# The second virial coefficient from two sublimation enthalpies

The sublimation enthalpy of a molecular solid can be obtained from calorimetry, as $\Delta h$, or from the slope of $\ln p$ against $1/T$, where $p$ is the vapour pressure. The Clapeyron equation connects the two exactly:

$$-R\,\frac{d\ln p}{d(1/T)}=\frac{\Delta h}{\Delta Z},\qquad \Delta Z=\frac{p\,(v_g-v_s)}{RT},$$

with $v_g$ and $v_s$ the molar volumes of vapour and solid. The figure shows both enthalpies for a model precursor: a harmonic crystal of fixed volume under a slightly non-ideal vapour.

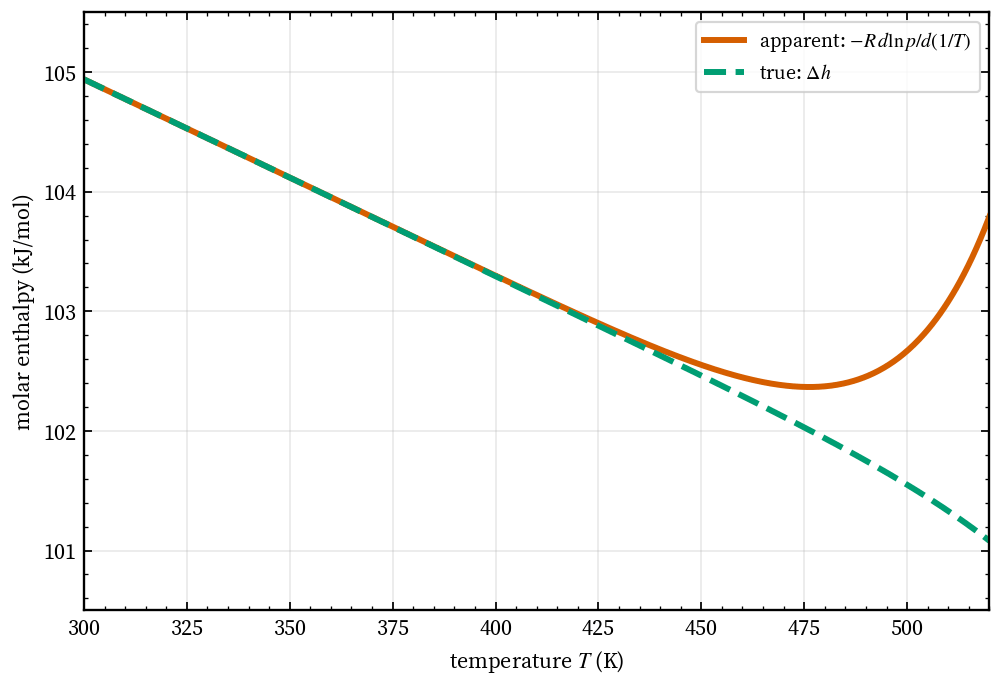

The vertical separation of the curves carries information about the forces between vapour molecules. With the first correction to the ideal gas, $v_g=RT/p+B$, where $B$ is the second virial coefficient,

$$1-\Delta Z=\frac{(v_s-B)\,p}{RT}.$$

The left side can be read from the figure: it is the gap between the curves divided by the height of the orange one. At the right-hand edge, 520 K, this fraction is 0.026. The vapour pressure there is 84.4 kPa, so

$$v_s-B=\frac{0.026\times 8.314\times 520}{8.44\times10^{4}}\ \mathrm{m^3/mol}=1.33\times10^{-3}\ \mathrm{m^3/mol}.$$

The solid has $v_s=0.25\times10^{-3}\ \mathrm{m^3/mol}$, which leaves $B=-1.08\times10^{-3}\ \mathrm{m^3/mol}$. The value built into the model is $-1.09\times10^{-3}\ \mathrm{m^3/mol}$.

The sign of $B$ follows from the size of the gap. At this pressure the volume of the solid alone would separate the curves by only about 0.5 kJ/mol. Compare that with the separation drawn at 520 K: the excess requires a negative $B$, and hence a vapour in which attraction dominates.

The solid's volume still has to be kept. It is only about half a percent of $RT/p$, but leaving it out would make $B$ too negative by almost a quarter. A term that is negligible in the vapour's volume need not be negligible in the *correction* to that volume.

Now follow the curves back to 400 K, where they can no longer be told apart. The model's $B$ is more negative there, $-1.50\times10^{-3}\ \mathrm{m^3/mol}$, but the vapour pressure is only 68 Pa. The gap measures the product of $v_s-B$ and the gas density, and the density has almost vanished.

This also sets the demand on an experiment. Even at 520 K, an error of 1 % in the calorimetric $\Delta h$ shifts $B$ by about $0.5\times10^{-3}\ \mathrm{m^3/mol}$, nearly half its value. An accuracy that is ample for a sublimation enthalpy is poor for a virial coefficient obtained from the difference of two.